# Real Gaunt coefficients and the Coulomb matrix of a $t_{2g}$ shell

**Conventions.** I use polar angles $\theta,\varphi$, with $u=\cos\theta$ and $d\Omega=du\,d\varphi$. For integers $0\le m\le l$ I define

$$\Theta_{lm}(u)=\sqrt{\frac{2l+1}{2}\,\frac{(l-m)!}{(l+m)!}}\;(1-u^2)^{m/2}\,\frac{d^mP_l}{du^m},\tag{1}$$

where $P_l$ is the Legendre polynomial. At fixed $m$ these real functions are orthonormal on $-1\le u\le1$, by the orthogonality of the associated Legendre functions. The complex harmonics carry the Condon–Shortley phase:

$$Y_{lm}=(-1)^m\,\Theta_{lm}(u)\,\frac{e^{im\varphi}}{\sqrt{2\pi}},\qquad Y_{l,-m}=(-1)^m\,Y_{lm}^*.\tag{2}$$

Throughout these notes the order $m$ is non-negative, so it stands for the $|m|$ of a complex harmonic. I call $l$ the degree.

## Problem 1. A real basis

*Build a real orthonormal basis from the $Y_{lm}$, and find the functions of degree 2 proportional to $xy$, $xz$ and $yz$.*

**Solution.** I keep the polar factor and replace the pair $e^{\pm im\varphi}$ by a cosine and a sine. The normalised azimuthal functions are

$$\Phi_0^c=\frac1{\sqrt{2\pi}},\qquad \Phi_m^c=\frac{\cos m\varphi}{\sqrt\pi},\qquad \Phi_m^s=\frac{\sin m\varphi}{\sqrt\pi}\quad(m>0).$$

The letter $t=c$ or $s$ is the type, and I count $m=0$ as cosine type. The real harmonics are

$$S_{lm}^t=\Theta_{lm}(u)\,\Phi_m^t(\varphi).\tag{3}$$

Comparison with (2) gives $S_{l0}^c=Y_{l0}$ and, for $m>0$,

$$S_{lm}^c=(-1)^m\sqrt2\,\operatorname{Re}Y_{lm},\qquad S_{lm}^s=(-1)^m\sqrt2\,\operatorname{Im}Y_{lm}.$$

Two functions that differ in order or type are orthogonal through the integral over $\varphi$. Two that share order and type but differ in degree are orthogonal through the integral over $u$. For each $l$ there are $2l+1$ of them, and they span the same space as the complex harmonics of that degree. They therefore form a complete orthonormal basis on the sphere.

For $l=2$, equation (1) gives $\Theta_{21}=\frac{\sqrt{15}}2\,u\sqrt{1-u^2}$ and $\Theta_{22}=\frac{\sqrt{15}}4(1-u^2)$. With $x=r\sin\theta\cos\varphi$, $y=r\sin\theta\sin\varphi$ and $z=ru$, I find

$$S_{xy}\equiv S_{22}^s=\sqrt{\frac{15}{4\pi}}\frac{xy}{r^2},\quad S_{xz}\equiv S_{21}^c=\sqrt{\frac{15}{4\pi}}\frac{xz}{r^2},\quad S_{yz}\equiv S_{21}^s=\sqrt{\frac{15}{4\pi}}\frac{yz}{r^2}.\tag{4}$$

With the coordinate axes along the axes of a cubic site, these three are the angular parts of the $t_{2g}$ orbitals.

## Problem 2. What symmetry gives

*Let $S_i$ stand for the real harmonic with labels $(l_i,m_i,t_i)$, and define the real Gaunt coefficient*

$$G(1,2,3)=\int S_1S_2S_3\,d\Omega.$$

*Find its permutation symmetry, its role in products of harmonics, and the selection rules that follow from reflection and inversion.*

**Solution.** The integrand is a product of three real functions, and none of them is singled out by complex conjugation. Hence $G$ is unchanged by all six permutations of its arguments, each harmonic taking its three labels with it.

Since the basis is complete and orthonormal, the same numbers are the coefficients in the expansion of a product:

$$S_1S_2=\sum_{l_3,m_3,t_3}G(1,2,3)\,S_3.$$

The reflection $\varphi\to-\varphi$ preserves the measure on the sphere. It leaves each cosine-type factor unchanged and reverses each sine-type factor. With $n_s$ sine-type factors I get $G=(-1)^{n_s}G$, so $G$ vanishes unless $n_s$ is 0 or 2.

Inversion sends $u\to-u$ and $\varphi\to\varphi+\pi$. It multiplies $\Theta_{lm}$ by $(-1)^{l-m}$ and $\Phi_m^t$ by $(-1)^m$, and thus $S_{lm}^t$ by $(-1)^l$. So $G$ vanishes unless $l_1+l_2+l_3$ is even.

Finally, the product form (3) splits the integral into a polar and an azimuthal part:

$$G=T\,A,\qquad T=\int_{-1}^1\Theta_{l_1m_1}\Theta_{l_2m_2}\Theta_{l_3m_3}\,du,\qquad A=\int_0^{2\pi}\Phi_{m_1}^{t_1}\Phi_{m_2}^{t_2}\Phi_{m_3}^{t_3}\,d\varphi.\tag{5}$$

The factor $T$ does not depend on the types, and $A$ does not depend on the degrees.

## Problem 3. The azimuthal integral

*Evaluate $A$ for all orders and for every pattern of types that survives the reflection.*

**Solution.** Two patterns remain: three cosines, or two sines and a cosine. For the moment I put the cosine of the second pattern in the third position. With $\alpha_i=m_i\varphi$, two applications of the product-to-sum formulas give

$$\begin{aligned}4\cos\alpha_1\cos\alpha_2\cos\alpha_3={}&\cos(\alpha_1+\alpha_2+\alpha_3)+\cos(\alpha_1+\alpha_2-\alpha_3)\\&+\cos(\alpha_1-\alpha_2+\alpha_3)+\cos(\alpha_2+\alpha_3-\alpha_1),\\4\sin\alpha_1\sin\alpha_2\cos\alpha_3={}&-\cos(\alpha_1+\alpha_2+\alpha_3)-\cos(\alpha_1+\alpha_2-\alpha_3)\\&+\cos(\alpha_1-\alpha_2+\alpha_3)+\cos(\alpha_2+\alpha_3-\alpha_1).\end{aligned}$$

The integral of $\cos n\varphi$ over a period is $2\pi$ for $n=0$ and zero for any other integer. I set $\delta_i=1$ if $m_i$ equals the sum of the other two orders, and $\delta_0=1$ if all three orders vanish; otherwise these symbols are zero. Then

$$\begin{aligned}\int_0^{2\pi}\cos\alpha_1\cos\alpha_2\cos\alpha_3\,d\varphi&=\frac\pi2(\delta_0+\delta_1+\delta_2+\delta_3),\\\int_0^{2\pi}\sin\alpha_1\sin\alpha_2\cos\alpha_3\,d\varphi&=\frac\pi2(\delta_1+\delta_2-\delta_3).\end{aligned}\tag{6}$$

The second line has no $\delta_0$ because a sine-type factor has positive order. Both lines vanish unless one order is the sum of the other two. Under that condition I distinguish three cases.

**All orders positive.** A single $\delta_i$ equals 1, since two such conditions together would force an order to vanish. Three cosines give $+\pi/2$. Two sines and a cosine give $+\pi/2$ if a sine carries the largest order, and $-\pi/2$ if the cosine carries it. The normalisation factors multiply to $\pi^{-3/2}$, so $|A|=1/(2\sqrt\pi)$.

**One order zero.** The other two orders are then equal, and the reflection rule makes their types equal. I put the zero in the third position, so that $\delta_1=\delta_2=1$ and $\delta_3=0$. Both lines of (6) give $\pi$. The normalisation is $1/(\pi\sqrt{2\pi})$, so $A=1/\sqrt{2\pi}$.

**All orders zero.** This case includes that of two zero orders, because the sum rule then forces the third to vanish. The integral is $2\pi$ and the normalisation is $(2\pi)^{-3/2}$, so again $A=1/\sqrt{2\pi}$.

I now use the permutation symmetry to put the largest order last, so that $m_3=m_1+m_2$, and I write the types in the sequence $t_1t_2t_3$. The three cases combine into $A=\eta/\sqrt{2\pi}$, with

$$\eta=\begin{cases}+1/\sqrt2,& m_1,m_2>0,\ \text{types } ccc,\ scs,\ css,\\-1/\sqrt2,& m_1,m_2>0,\ \text{types } ssc,\\1,& m_1m_2=0,\ n_s\text{ even},\\0,& n_s\text{ odd}.\end{cases}\tag{7}$$

## Problem 4. From the complex coefficient to the real one

*For $m_3=m_1+m_2$, express $G$ through the complex integral*

$$K=\int Y_{l_1m_1}Y_{l_2m_2}Y_{l_3m_3}^*\,d\Omega.$$

*Collect the selection rules, and decide whether they guarantee a nonzero value.*

**Solution.** I insert (2). The three phases multiply to $(-1)^{m_1+m_2+m_3}=(-1)^{2m_3}=1$. The exponentials cancel, so the azimuthal integral is $2\pi\,(2\pi)^{-3/2}$. The polar integral is the $T$ of (5). Thus $K=T/\sqrt{2\pi}$, a real number. Since $G=TA=\eta\,T/\sqrt{2\pi}$, the result is

$$\boxed{\,G(1,2,3)=\eta\int Y_{l_1m_1}Y_{l_2m_2}Y_{l_3m_3}^*\,d\Omega\,},\qquad m_3=m_1+m_2,\tag{8}$$

with $\eta$ from (7). Gaunt's formula gives the complex integral in terms of Wigner $3j$ symbols:

$$K=(-1)^{m_3}\sqrt{\frac{(2l_1+1)(2l_2+1)(2l_3+1)}{4\pi}}\begin{pmatrix}l_1&l_2&l_3\\0&0&0\end{pmatrix}\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&-m_3\end{pmatrix}.$$

The $3j$ symbols add the triangle condition on the degrees. A nonzero real Gaunt coefficient therefore requires all of the following:

1. The sum $l_1+l_2+l_3$ is even.
2. The degrees obey $|l_1-l_2|\le l_3\le l_1+l_2$.
3. The number of sine-type factors is even.
4. One of the three orders is the sum of the other two.

If I redefine every real harmonic by a factor $(-1)^m$, the coefficient is multiplied by $(-1)^{m_1+m_2+m_3}$, which is 1 by rule 4. So (8) also holds for the basis $\sqrt2\operatorname{Re}Y_{lm}$, $\sqrt2\operatorname{Im}Y_{lm}$, supplemented by $Y_{l0}$.

Rule 4 also makes the total power of $\sqrt{1-u^2}$ in $T$ even. The integrand of $T$ is then a polynomial, and I can integrate it term by term with Euler's beta function:

$$\int_{-1}^1u^{2n}(1-u^2)^p\,du=B\!\left(n+\tfrac12,\,p+1\right).\tag{9}$$

The four rules do not guarantee a nonzero value. The triple $S_{32}^c$, $S_{20}^c$, $S_{32}^c$ obeys them all. For it, $\Theta_{32}\propto u(1-u^2)$ and $\Theta_{20}\propto3u^2-1$, so $T$ is proportional to $3B(\frac52,3)-B(\frac32,3)$, which is zero.

## Problem 5. Products of two $t_{2g}$ functions

*Let $a$ and $b$ run over $xy$, $xz$, $yz$. Find all nonzero values of the reduced coefficient*

$$g_{ab}^{kMt}=\sqrt{\frac{4\pi}{2k+1}}\int S_a\,S_b\,S_{kM}^t\,d\Omega.$$

**Solution.** Both orbitals have degree 2, so rules 1 and 2 leave $k=0,2,4$. If their orders are $m$ and $m'$, rule 4 leaves $M=m+m'$ and $M=|m-m'|$. Rule 3 fixes the type: $t=c$ if the orbitals have equal types, and $t=s$ otherwise. For $k=0$ the third harmonic is the constant $1/\sqrt{4\pi}$, so orthonormality gives $g_{ab}^{00c}=\delta_{ab}$.

For the other degrees I write (8) as $g=\eta\,\kappa$, where

$$\kappa^k(m,m';M)=\sqrt{\frac{4\pi}{2k+1}}\,K=\sqrt{\frac2{2k+1}}\int_{-1}^1\Theta_{2m}\Theta_{2m'}\Theta_{kM}\,du.$$

For example, the polar functions of Problem 1 and equation (9) give

$$\kappa^2(1,1;2)=\sqrt{\frac25}\cdot\frac{15}4\cdot\frac{\sqrt{15}}4\,B\!\left(\tfrac32,3\right)=\frac{\sqrt6}7.$$

The remaining entries follow from (1) and (9) in the same way. A dash marks an order that exceeds the degree.

| $(m,m';M)$ | $\kappa^2$ | $\kappa^4$ |
|---|---|---|
| $(2,2;0)$ | $-2/7$ | $1/21$ |
| $(2,2;4)$ | – | $\sqrt{70}/21$ |
| $(1,1;0)$ | $1/7$ | $-4/21$ |
| $(1,1;2)$ | $\sqrt6/7$ | $2\sqrt{10}/21$ |
| $(2,1;1)$ | $\sqrt6/7$ | $-\sqrt5/21$ |
| $(2,1;3)$ | – | $\sqrt{35}/21$ |

To read off $\eta$, I arrange each triple with its largest order last.

- For the square of an orbital, $M=0$ has $\eta=1$. The term with $M=2m$ is $ccc$ for $xz$, and it is $ssc$ for $yz$ and for $xy$.
- For $xz$ times $yz$, the term with $M=2$ is $css$. There is no term with $M=0$, because it would contain a single sine.
- For $xy$ times $xz$, the term with $M=3$ is $scs$. For $M=1$ the largest order belongs to $xy$, so the sequence is $S_{k1}^s,S_{xz},S_{xy}$, which is again $scs$.
- For $xy$ times $yz$, the term with $M=3$ is $ssc$. For $M=1$ the sequence is $S_{k1}^c,S_{yz},S_{xy}$, which is $css$.

Multiplying by $\eta$ gives the table of $g_{ab}^{kMt}=g_{ba}^{kMt}$. Each entry is preceded by its channel $Mt$.

| Pair $a,b$ | $k=2$ | $k=4$ |
|---|---|---|
| $xy,xy$ | $0c$: $-2/7$ | $0c$: $1/21$; $4c$: $-\sqrt{35}/21$ |
| $xz,xz$ | $0c$: $1/7$; $2c$: $\sqrt3/7$ | $0c$: $-4/21$; $2c$: $2\sqrt5/21$ |
| $yz,yz$ | $0c$: $1/7$; $2c$: $-\sqrt3/7$ | $0c$: $-4/21$; $2c$: $-2\sqrt5/21$ |
| $xz,yz$ | $2s$: $\sqrt3/7$ | $2s$: $2\sqrt5/21$ |
| $xy,xz$ | $1s$: $\sqrt3/7$ | $1s$: $-\sqrt{10}/42$; $3s$: $\sqrt{70}/42$ |
| $xy,yz$ | $1c$: $\sqrt3/7$ | $1c$: $-\sqrt{10}/42$; $3c$: $-\sqrt{70}/42$ |

## Problem 6. The interaction matrix in a real basis

*Take orbitals $\psi_a=R(r)S_a$ on one centre, with a common real radial function normalised by $\int R^2r^2dr=1$. Let the interaction $v$ be a function of the distance between the two electrons. Reduce*

$$V_{ab,a'b'}=\iint\psi_a(\mathbf r)\,\psi_b(\mathbf r')\,v(|\mathbf r-\mathbf r'|)\,\psi_{a'}(\mathbf r)\,\psi_{b'}(\mathbf r')\,d^3r\,d^3r'$$

*to radial integrals and real Gaunt coefficients.*

**Solution.** The distance is fixed by $r$, $r'$ and the angle $\gamma$ between the two position vectors. I can therefore expand

$$v=\sum_{k=0}^\infty v_k(r,r')\,P_k(\cos\gamma).$$

The addition theorem writes $P_k(\cos\gamma)$ as $4\pi/(2k+1)$ times the sum of $Y(\Omega)Y^*(\Omega')$ over the complex harmonics of degree $k$. By (2), the two terms of orders $\pm M$ with $M>0$ add up to

$$\frac1\pi\,\Theta_{kM}(u)\,\Theta_{kM}(u')\cos M(\varphi-\varphi').$$

Expanding the cosine of the difference turns this into a product of two cosine-type harmonics plus a product of two sine-type harmonics. The term with $M=0$ is already real. Hence

$$P_k(\cos\gamma)=\frac{4\pi}{2k+1}\sum_{M,t}S_{kM}^t(\Omega)\,S_{kM}^t(\Omega').$$

Each angular integral in $V$ is now a real Gaunt coefficient. I share the prefactor equally between the two and obtain

$$V_{ab,a'b'}=\sum_{k=0,2,4}F^k\sum_{M,t}g_{aa'}^{kMt}\,g_{bb'}^{kMt},\tag{10}$$

with the Slater integrals, which I take to be finite,

$$F^k=\int_0^\infty\!\!\int_0^\infty R(r)^2R(r')^2\,v_k(r,r')\,r^2r'^2\,dr\,dr'.$$

The weight of $F^2$ or $F^4$ in a matrix element is thus the scalar product of two rows of the table of $g$, taken within that degree.

## Problem 7. The parameters $U$, $U'$ and $J$

*For $a\ne b$ define $U=V_{aa,aa}$, $U'=V_{ab,ab}$ and $J=V_{ab,ba}$. Show that they do not depend on the choice of $t_{2g}$ orbitals, relate them to one another, and find all remaining elements.*

**Solution.** For $U$ I take the scalar product of one of the first three rows with itself. The row $xy,xy$ gives $4/7^2$ for $k=2$ and $(1+35)/21^2$ for $k=4$. Each of the next two rows gives $(1+3)/7^2$ and $(16+20)/21^2$. All these weights equal $4/7^2$.

For $U'$ I take two different rows among the first three. The row $xy,xy$ shares the channel $0c$ with each of the other two, which gives $-2/7^2$ and $-4/21^2$. The rows $xz,xz$ and $yz,yz$ give $(1-3)/7^2$ and $(16-20)/21^2$, the same values. The negative terms in these last two sums come from the minus sign of the $ssc$ case.

For $J$ I take one of the last three rows with itself, and $F^0$ drops out because $g_{ab}^{00c}=0$. Each row gives $3/7^2$ for $k=2$. For $k=4$ the row $xz,yz$ gives $20/21^2$, and the other two give $(10+70)/42^2$, which is the same number. Altogether,

$$\begin{aligned}U&=F^0+\frac4{7^2}F^2+\frac4{7^2}F^4,\\U'&=F^0-\frac2{7^2}F^2-\frac4{21^2}F^4,\\J&=\frac3{7^2}F^2+\frac{20}{21^2}F^4.\end{aligned}\tag{11}$$

Subtracting the second line from the first gives $6F^2/7^2+40F^4/21^2$, so

$$U=U'+2J.\tag{12}$$

This holds for any common radial function and any interaction of the kind admitted in Problem 6.

The element $V_{aa,bb}$ moves a pair of electrons from one orbital to another. By (10) it contains $g_{ab}g_{ab}$ where $J$ contains $g_{ab}g_{ba}$. The permutation symmetry of $G$ makes these equal, so $V_{aa,bb}=J$.

Every other element pairs one of the last three rows with a different row. The last three rows occupy the channel sets $\{2s\}$, $\{1s,3s\}$ and $\{1c,3c\}$, while the first three lie in $\{0c,2c,4c\}$. These four sets are disjoint, so all such elements vanish. Using (12), I can write the whole matrix as

$$V_{ab,a'b'}=U'\,\delta_{aa'}\delta_{bb'}+J\left(\delta_{ab'}\delta_{ba'}+\delta_{ab}\delta_{a'b'}\right).\tag{13}$$

I check the weights with the completeness relation $\sum_k(2k+1)P_k(\cos\gamma)=4\pi\,\delta(\Omega-\Omega')$. It implies that putting $F^k=2k+1$ in (11) must turn $U$ into $4\pi\int S_a^4\,d\Omega$, and both $U'$ and $J$ into $4\pi\int S_a^2S_b^2\,d\Omega$. The substitution gives $15/7$, $5/7$ and $5/7$. Direct integration of the functions (4) gives the same values.

## Problem 8. Two electrons in the shell

*Restrict two electrons to three degenerate $t_{2g}$ orbitals. Find the eigenvalues of the interaction and their degeneracies, spin included.*

**Solution.** I let the matrix (13) act on the nine orbital product states $|ab\rangle$. For $a\ne b$,

$$V|ab\rangle=U'|ab\rangle+J|ba\rangle,\qquad V|aa\rangle=U|aa\rangle+J\sum_{b\ne a}|bb\rangle.$$

The three antisymmetric combinations $|ab\rangle-|ba\rangle$ have the eigenvalue $U'-J$. The three symmetric combinations $|ab\rangle+|ba\rangle$ have $U'+J$.

On the three doubly occupied orbitals, $V$ has $U$ on the diagonal and $J$ in every other position. The sum of the three states has the eigenvalue $U+2J$. The two combinations orthogonal to that sum have $U-J$.

By the Pauli principle, antisymmetric orbital states go with the spin triplet and symmetric ones with the spin singlet. By (12), $U'+J$ coincides with $U-J$, and $U'-J$ equals $U-3J$. Three levels result:

| Interaction energy | Total spin | Orbital states | States with spin |
|---|---|---|---|
| $U-3J$ | 1 | 3 | 9 |
| $U-J$ | 0 | 5 | 5 |
| $U+2J$ | 0 | 1 | 1 |

The degeneracies add up to 15, the number of ways to place two electrons in six spin orbitals. For $J>0$ the triplet is lowest, and the singlet levels lie $2J$ and $5J$ above it.

## Problem 9. A model oxide of the SrVO$_3$ kind

*Model an oxide electrode of the SrVO$_3$ kind by identical cubic metal sites. Assume that each site holds one electron in three degenerate $t_{2g}$ orbitals, with no hopping and no interaction between sites. Assume the radial function and the on-site interaction*

$$R(r)=\sqrt{\frac{(2/r_0)^7}{6!}}\;r^2e^{-r/r_0},\qquad v=\frac{e^2}{4\pi\varepsilon_0|\mathbf r-\mathbf r'|}-V_s,$$

*where the $e^2$ in $v$ is the squared elementary charge and the constant $V_s$ represents screening. Take an assumed length $r_0$ of 0.25 Å and an assumed $V_s$ of 12 eV. Find $U$, $U'$ and $J$, and the least energy needed to move an electron from one site to another.*

**Solution.** The Laplace expansion of the inverse distance gives

$$v_k=\frac{e^2}{4\pi\varepsilon_0}\,\frac{r_<^k}{r_>^{k+1}}-V_s\,\delta_{k0},$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii. With $\rho=2r/r_0$, the radial weight becomes $R^2r^2dr=\rho^6e^{-\rho}d\rho/6!$, which integrates to 1. The regions $\rho<\rho'$ and $\rho>\rho'$ contribute equally, so

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\,\frac2{r_0}\,f_k-V_s\,\delta_{k0},\qquad f_k=\frac2{(6!)^2}\int_0^\infty d\rho\,\rho^{6+k}e^{-\rho}\int_\rho^\infty d\rho'\,\rho'^{\,5-k}e^{-\rho'}.$$

For $k\le4$, repeated integration by parts turns the inner integral into $(5-k)!\,e^{-\rho}\sum_{n=0}^{5-k}\rho^n/n!$. Each term of the outer integral then has the form $\int_0^\infty\rho^pe^{-2\rho}d\rho=p!/2^{p+1}$, and I obtain

$$f_k=\frac{2\,(5-k)!}{(6!)^2}\sum_{n=0}^{5-k}\frac{(6+k+n)!}{n!\;2^{7+k+n}}.$$

The three values are $f_0$ = 0.1291, $f_2$ = 0.06813 and $f_4$ = 0.04443. The ratio $F^4/F^2$ is 0.652, independent of $r_0$ and $V_s$. The energy scale $2e^2/(4\pi\varepsilon_0r_0)$ is 115.2 eV.

Inserting the Slater integrals into (11) gives the following values. They rest on the assumed parameters and belong to the model, not to the compound.

| Quantity | With $V_s=0$ (eV) | With the assumed $V_s$ (eV) |
|---|---|---|
| $F^0$ | 14.87 | 2.87 |
| $F^2$ | 7.85 | 7.85 |
| $F^4$ | 5.12 | 5.12 |
| $U$ | 15.93 | 3.93 |
| $U'$ | 14.50 | 2.50 |
| $J$ | 0.713 | 0.713 |

The constant $V_s$ enters through $F^0$, whose weight in (10) is $\delta_{aa'}\delta_{bb'}$. It therefore lowers $U$ and $U'$ by the same amount and leaves $J$ unchanged. In both columns $U-U'=2J$ equals 1.43 eV. The degree $k=4$ supplies 32.6 % of $J$, and $k=2$ supplies the rest.

Moving an electron between two sites leaves one site empty and the other doubly occupied. The one-electron energies cancel because the sites are identical, and a site with zero or one electron has no interaction energy. The cost of the transfer is therefore one of the eigenvalues of Problem 8.

With the assumed screening, the two singlet levels cost $U-J$ = 3.21 eV and $U+2J$ = 5.35 eV. Since $J$ is positive, the cheapest transfer ends in the spin triplet, and in this model it costs $U-3J$ = 1.79 eV.

Compared with the two singlet levels, the triplet is cheaper at every length $r_0$, as the plot of the three transfer energies at fixed $V_s$ = 12 eV shows. All three fall as the orbital expands, and the gaps $2J$ and $5J$ above the triplet shrink as $1/r_0$. The cost $U-3J$ reaches zero at $r_0$ = 0.287 Å, and for larger $r_0$ the transfer lowers the energy of the model.

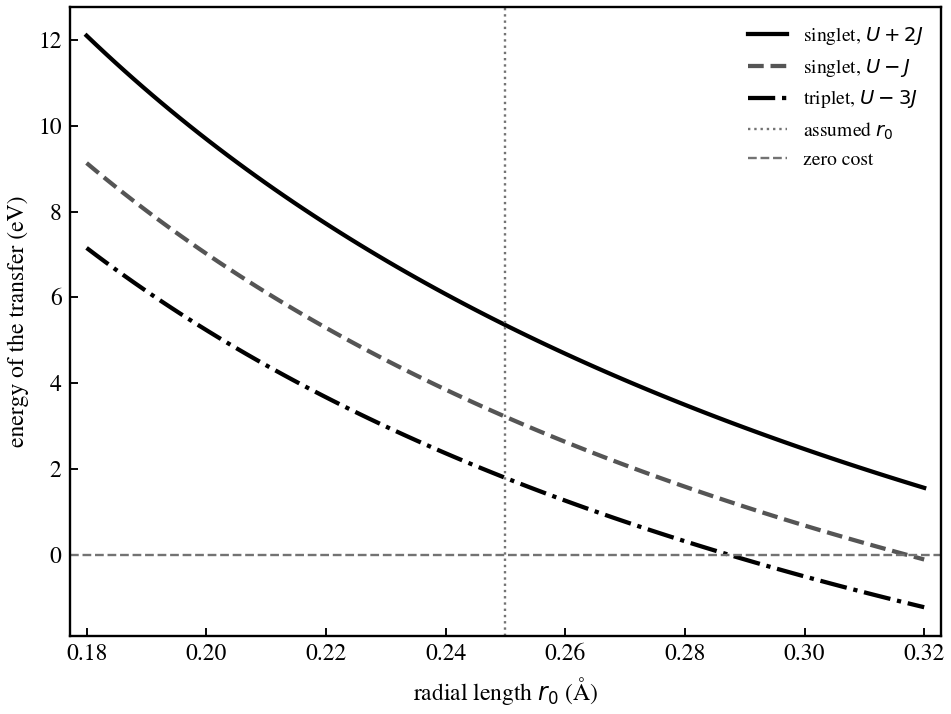

